# Curvature correction to the characteristic velocity of an etch front

## Problem

An etch profile lies in the $(x,z)$ plane, with $z$ downward, and does not vary along the third direction. An Ar⁺ beam travels along $+z$. The unit normal into the solid is $\mathbf n=(\sin q,\cos q)$, with $|q|<\pi/2$. If the normal rate is a uniform, time-independent function $R(q)$, points of fixed orientation move along straight lines with

$$v_x=R\sin q+R'\cos q,\qquad v_z=R\cos q-R'\sin q \tag{1}$$

until they meet a shock. A prime denotes the derivative with respect to $q$. This result assumes that removal is **local**: the rate at a point is set by the orientation there, whatever the shape of the surrounding surface.

(a) Derive (1) and identify the step at which locality enters.

(b) Let each ion deposit its energy over a finite region. Derive the normal rate to first order in the curvature.

(c) Find the resulting corrections to the velocity and position of a point of fixed orientation.

(d) Evaluate them for a rounded ridge on a model gold film.

(e) Find the conditions under which the correction stays small.

## Solution

### (a) Where locality enters

Define the unit tangent $\boldsymbol\tau=(\cos q,-\sin q)$, so that $\mathbf n'=\boldsymbol\tau$ and $\boldsymbol\tau'=-\mathbf n$. Let the arc length $s$ increase along $\boldsymbol\tau$. The curvature is $\kappa=dq/ds$ and the signed radius of curvature is $\rho=1/\kappa$. With these conventions $\kappa$ is positive in a trough and negative on a crest.

On a smooth stretch where $\kappa\neq0$, the angle $q$ labels the points of the profile $\mathbf r(q,t)$. Introduce the support function $P(q,t)=\mathbf r\cdot\mathbf n$. Since $\partial_q\mathbf r$ is tangent to the profile, $\partial_qP=\mathbf r\cdot\boldsymbol\tau$. Therefore

$$\mathbf r=P\,\mathbf n+(\partial_qP)\,\boldsymbol\tau,\qquad \rho=P+\partial_q^2P, \tag{2}$$

where the second relation follows by differentiating the first and comparing with $\partial_q\mathbf r=\rho\,\boldsymbol\tau$.

At fixed $q$ the vectors $\mathbf n$ and $\boldsymbol\tau$ are constant, so $\partial_tP=\mathbf n\cdot\partial_t\mathbf r$ is the normal rate $V$ of the front. The time derivative of (2) gives

$$\mathbf v=V\,\mathbf n+(\partial_qV)\,\boldsymbol\tau,\qquad \partial_t\rho=V+\partial_q^2V. \tag{3}$$

These equations are kinematic and contain no rate law. The derivative $\partial_qV$ is taken along the profile at fixed time.

**Locality enters when $V$ is replaced by $R(q)$.** Then $\mathbf v=R\,\mathbf n+R'\boldsymbol\tau$, whose components are (1). This velocity depends on $q$ alone, so it is constant for a point of fixed orientation, and the path is straight.

The second equation of (3) then integrates to

$$\rho^{(0)}(q,t)=\rho_i(q)+S(q)\,t,\qquad S=R+R'', \tag{4}$$

where $\rho_i$ is the initial radius and the superscript marks the local theory. When $\rho^{(0)}$ reaches zero, neighbouring orientations arrive at the same point and a shock, a corner of the profile, begins.

### (b) The rate on a curved surface

Take Sigmund's Gaussian model of sputtering, with these premises:

- The beam is uniform and parallel, and the solid is homogeneous and isotropic.
- Each ion deposits its energy in a spherical Gaussian of standard deviation $\sigma$, centred a distance $a$ beyond its entry point along the beam.
- The normal rate at a surface point is proportional to the power deposited per unit volume there.
- There is no shadowing, ion reflection, redeposition or transport along the surface.

The number of ions entering between $\tilde x$ and $\tilde x+d\tilde x$ is proportional to $d\tilde x$. After integration along the third direction, the rate at $\mathbf r$ is a sum over the entry points $\tilde{\mathbf r}$:

$$V=\frac{R_0\,e^{\beta/2}}{\sqrt{2\pi}\,\sigma}\int d\tilde x\,\exp\left(-\frac{|\tilde{\mathbf r}+a\,\mathbf e_z-\mathbf r|^2}{2\sigma^2}\right),\qquad \beta=\frac{a^2}{\sigma^2}. \tag{5}$$

The prefactor is chosen so that a horizontal plane recedes at the rate $R_0$.

Let $\sigma$ be of the order of $a$, let $|\kappa|a\ll1$, and let $\kappa$ change little over the distance $a$. With $u$ the coordinate along the tangent at $\mathbf r$, the nearby surface is the parabola

$$\tilde{\mathbf r}-\mathbf r=u\,\boldsymbol\tau-\tfrac12\kappa u^2\,\mathbf n.$$

The beam direction is $\mathbf e_z=\cos q\,\mathbf n-\sin q\,\boldsymbol\tau$. Hence

$$d\tilde x=(\cos q-\kappa u\sin q)\,du,$$

$$|\tilde{\mathbf r}+a\,\mathbf e_z-\mathbf r|^2=(u-a\sin q)^2+\left(a\cos q-\tfrac12\kappa u^2\right)^2.$$

To first order in $\kappa$ the integrand of (5) is

$$\cos q\;e^{-\beta\cos^2q/2}\;e^{-(u-a\sin q)^2/2\sigma^2}\left[1-\kappa u\tan q+\frac{\kappa a\cos q}{2\sigma^2}\,u^2\right].$$

The Gaussian in $u$ has the moments $\langle u\rangle=a\sin q$ and $\langle u^2\rangle=\sigma^2+a^2\sin^2q$. The integral is therefore

$$V=R(q)\,[1+\kappa\,\ell(q)], \tag{6}$$

$$R=R_0\cos q\;e^{\beta\sin^2q/2},\qquad \ell=a\left[\frac{\cos q}{2}\left(1+\beta\sin^2q\right)-\frac{\sin^2q}{\cos q}\right].$$

The local law is the limit $a\to0$ at fixed $\beta$ and $R_0$.

The positive term of $\ell$ comes from the exponent: in a trough the neighbouring entry points lie above the tangent, which brings the centres of deposition closer to the point considered. The negative term comes from $d\tilde x$: the ions that contribute enter around $u=a\sin q$, where the wall of a trough is steeper and receives fewer ions per unit length. At $q=0$ the length is $\ell=a/2$, so the bottom of a trough recedes faster than a plane and a crest recedes more slowly.

Write $V=R+G\kappa$ with $G=R\ell$, and set $\eta=\sin^2q$. The functions needed below are

$$R'=R_0\sin q\,\left(\beta\cos^2q-1\right)e^{\beta\eta/2},$$

$$G=\tfrac12R_0a\,e^{\beta\eta/2}\left[1+(\beta-3)\eta-\beta\eta^2\right], \tag{7}$$

$$S=\beta R_0\cos q\;e^{\beta\eta/2}\left[1+(\beta-4)\eta-\beta\eta^2\right]. \tag{8}$$

### (c) Corrected velocity and position

Insert $V=R+G/\rho$ into (3). Because $G$ is already of first order in $a$, the radius in the correction may be replaced by $\rho^{(0)}$. Take a circular initial arc, so that $\rho_i$ is constant and $\partial_q\rho^{(0)}=S't$. Then

$$\boxed{\;\mathbf v=(R+\delta v_n)\,\mathbf n+(R'+\delta v_\tau)\,\boldsymbol\tau,\quad \delta v_n=\frac{G}{\rho^{(0)}},\quad \delta v_\tau=\frac{G'}{\rho^{(0)}}-\frac{G\,S'\,t}{[\rho^{(0)}]^2}\;} \tag{9}$$

In Cartesian components, (1) holds with $R$ replaced by $R+\delta v_n$ and $R'$ by $R'+\delta v_\tau$. The last term of $\delta v_\tau$ arises because the curvature becomes nonuniform along the arc as milling proceeds.

The path makes an angle $\chi$ with $\mathbf n$, counted towards $\boldsymbol\tau$, where $\tan\chi=(R'+\delta v_\tau)/(R+\delta v_n)$. Its first-order change is

$$\delta\chi=\frac{R\,\delta v_\tau-R'\,\delta v_n}{R^2+R'^2}.$$

Where $\delta\chi$ changes with time, the path is curved.

The correction $P_1$ to the support function is the time integral of $\delta v_n$:

$$P_1=\int_0^t\frac{G\,d\tilde t}{\rho_i+S\tilde t}=\frac GS\,\ln\frac{\rho^{(0)}}{\rho_i}. \tag{10}$$

At an orientation with $S=0$ this reduces to $Gt/\rho_i$. By (2), the point is displaced from its position in the local theory by $\delta\mathbf r=P_1\,\mathbf n+(\partial_qP_1)\,\boldsymbol\tau$, with

$$\partial_qP_1=\left(\frac GS\right)'\ln\frac{\rho^{(0)}}{\rho_i}+\frac{G\,S'\,t}{S\,\rho^{(0)}}. \tag{11}$$

To first order, the normal part (10) shifts the outline of the profile, and the tangential part (11) moves the place on that outline at which the orientation $q$ is found.

### (d) Size for a ridge on a model gold film

Represent the gold film under Ar⁺ milling by the solid of part (b), with the assumed parameters $a$ = 1.5 nm, $\sigma$ = 1 nm and $R_0$ = 0.5 nm/s. They give $\beta$ = 2.25. All the numbers below belong to this model.

The top of the ridge is a circular arc of radius $r_0$ = 200 nm, so $\rho_i=-r_0$, and it extends beyond $|q|=\pi/4$. Milling lasts $t_m$ = 100 s, which removes a depth $d=R_0t_m$ = 50 nm from a horizontal plane. We take the front to stay within the film, and no shock from outside the arc to reach the points considered.

**Time of the first shock.** On a convex arc, (4) vanishes first where $S$ is largest. In (8), $\cos q\le e^{-\eta/2}$ and the bracket is at most $e^{(\beta-4)\eta}$. Thus

$$S\le\beta R_0\,e^{3(\beta-3)\eta/2}.$$

Since $\beta<3$ here, $S$ is largest at the crest, where $S(0)=\beta R_0$. In the local theory the shock forms there at the milled depth $r_0/\beta$ = 88.9 nm, which is beyond the end of the run.

**Crest.** The relative change in speed is $a/(2\rho^{(0)})$. It is −0.375 % at the start and −0.857 % at the end. As a check, numerical integration of (5) over the initial circle, without expansion in $\kappa$, gives −0.374 %. The accumulated shift is

$$P_1(0,t_m)=\frac{a}{2\beta}\,\ln\left(1-\frac{\beta d}{r_0}\right),$$

which is −0.276 nm. The negative sign means that the crest stands higher than (1) predicts.

**Flanks.** In the table, $v_x$ and $v_z$ come from (1), and the radius and the two shifts come from (4), (10) and (11) at $t_m$. The last column is $|\delta\mathbf r|$ divided by the uncorrected path length $t_m\sqrt{R^2+R'^2}$.

| $q$ | $v_x/R_0$ | $v_z/R_0$ | $\rho^{(0)}$ (nm) | $P_1$ (nm) | $\partial_qP_1$ (nm) | Relative shift (%) |
|---|---|---|---|---|---|---|
| $0$ | 0 | 1 | −87.5 | −0.276 | 0 | 0.551 |
| $\pi/12$ | 0.566 | 0.927 | −97.7 | −0.266 | 0.107 | 0.528 |
| $\pi/6$ | 0.968 | 0.766 | −146 | −0.195 | 0.471 | 0.826 |
| $\pi/4$ | 0.987 | 0.768 | −261 | −0.0179 | 0.862 | 1.38 |

Positive $q$ belongs to the flank on the side of smaller $x$, where $\boldsymbol\tau$ points towards the crest. The three flank points are therefore shifted towards the crest, and all four points lag behind the local front. At $\pi/6$ and $\pi/4$ the tangential shift exceeds the normal shift in magnitude.

The orientation $q$ runs from the crest to $\pi/4$ in the plot of the shifts (10) and (11) and of $|\delta\mathbf r|$, drawn at $t_m$ = 100 s for $r_0$ = 200 nm, $a$ = 1.5 nm, $\sigma$ = 1 nm and $R_0$ = 0.5 nm/s. At the crest the displacement is purely normal, with $P_1$ = −0.276 nm. Down the flank the normal part shrinks while the tangential part grows, overtaking it in magnitude between $\pi/12$ and $\pi/6$, so that at $\pi/4$ the displacement of 0.862 nm lies almost entirely along the profile.

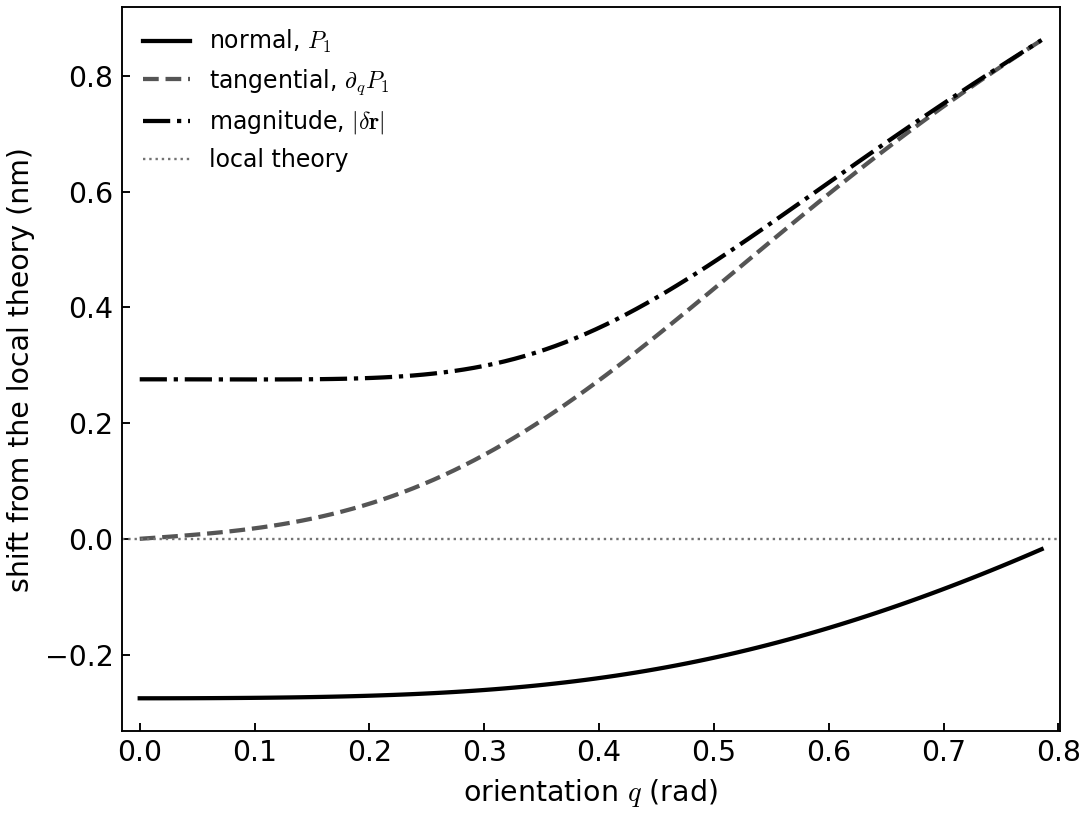

For $q=\pi/6$, the deflection $\delta\chi$ grows from 0.00462 rad to 0.0135 rad during the run, so this path turns through 0.00884 rad.

At fixed $\beta$ and $d/r_0$, the shifts (10) and (11) are proportional to $a$ and independent of $r_0$. A ridge of half the radius, milled to half the depth, has the same shifts and twice the relative shifts.

### (e) Conditions for a small correction

**Distance from the shock.** Part (c) replaced $\rho$ by $\rho^{(0)}$, which requires the correction $\rho_1=P_1+\partial_q^2P_1$ to be small compared with $|\rho^{(0)}|$. Near the crest, (7) and (8) give

$$\frac GS=\frac{a}{2\beta}\left(1+\tfrac32q^2+\dots\right),\qquad S=\beta R_0\left[1+\tfrac32(\beta-3)q^2+\dots\right].$$

Let $w=r_0-\beta R_0t$ be the magnitude of the crest radius in the local theory. Differentiating (10) twice at $q=0$ gives

$$\rho_1=\frac a\beta\left[2\ln\frac{w}{r_0}+\frac32(3-\beta)\left(\frac{r_0}{w}-1\right)\right]. \tag{12}$$

At the end of the run $\rho_1$ = −0.138 nm, against $w$ = 87.5 nm, so the requirement is met at the crest.

As $w\to0$, the term in $r_0/w$ dominates (12). With that term alone, $\rho_1$ equals $w$ at

$$w_*=\sqrt{\frac{3(3-\beta)}{2\beta}\,a\,r_0},$$

which is 12.2 nm. Solving $\rho_1=w$ with the whole of (12) gives 10.1 nm, reached at a milled depth of 84.4 nm. The expansion at the crest thus requires $w\gg w_*$, a length that scales as $\sqrt{a r_0}$ and here exceeds $a$.

**Smoothness of the initial surface.** Consider a horizontal surface with a weak ripple, $z=h(x,t)=R_0t+A(t)\cos kx$. Under the local law $A$ is constant to linear order, because $R'(0)=0$.

In (5) the vertical separation is $a+h(\tilde x)-h(x)$, so to first order in $A$ the integrand is multiplied by $1-a[h(\tilde x)-h(x)]/\sigma^2$. The Gaussian mean of $\cos k\tilde x$ is $e^{-k^2\sigma^2/2}\cos kx$. Hence

$$\frac1A\frac{dA}{dt}=\frac{R_0a}{\sigma^2}\left(1-e^{-k^2\sigma^2/2}\right).$$

This growth rate increases with $k$. For $k\sigma\ll1$ it becomes $R_0ak^2/2=G(0)k^2$, in agreement with (6). In that limit a ripple on the horizontal surface grows by a factor $e$ during the run at the wavelength $2\pi\sqrt{ad/2}$ = 38.5 nm, and shorter ripples grow by more. The results of (d) rest on the premise that the initial arc is smooth and carries no ripple.

For that smooth arc, the finite extent of the energy deposition moves each tabulated point by less than $a$. Relative to the distance travelled according to (1), the largest of these shifts is 1.38 %, at $q=\pi/4$.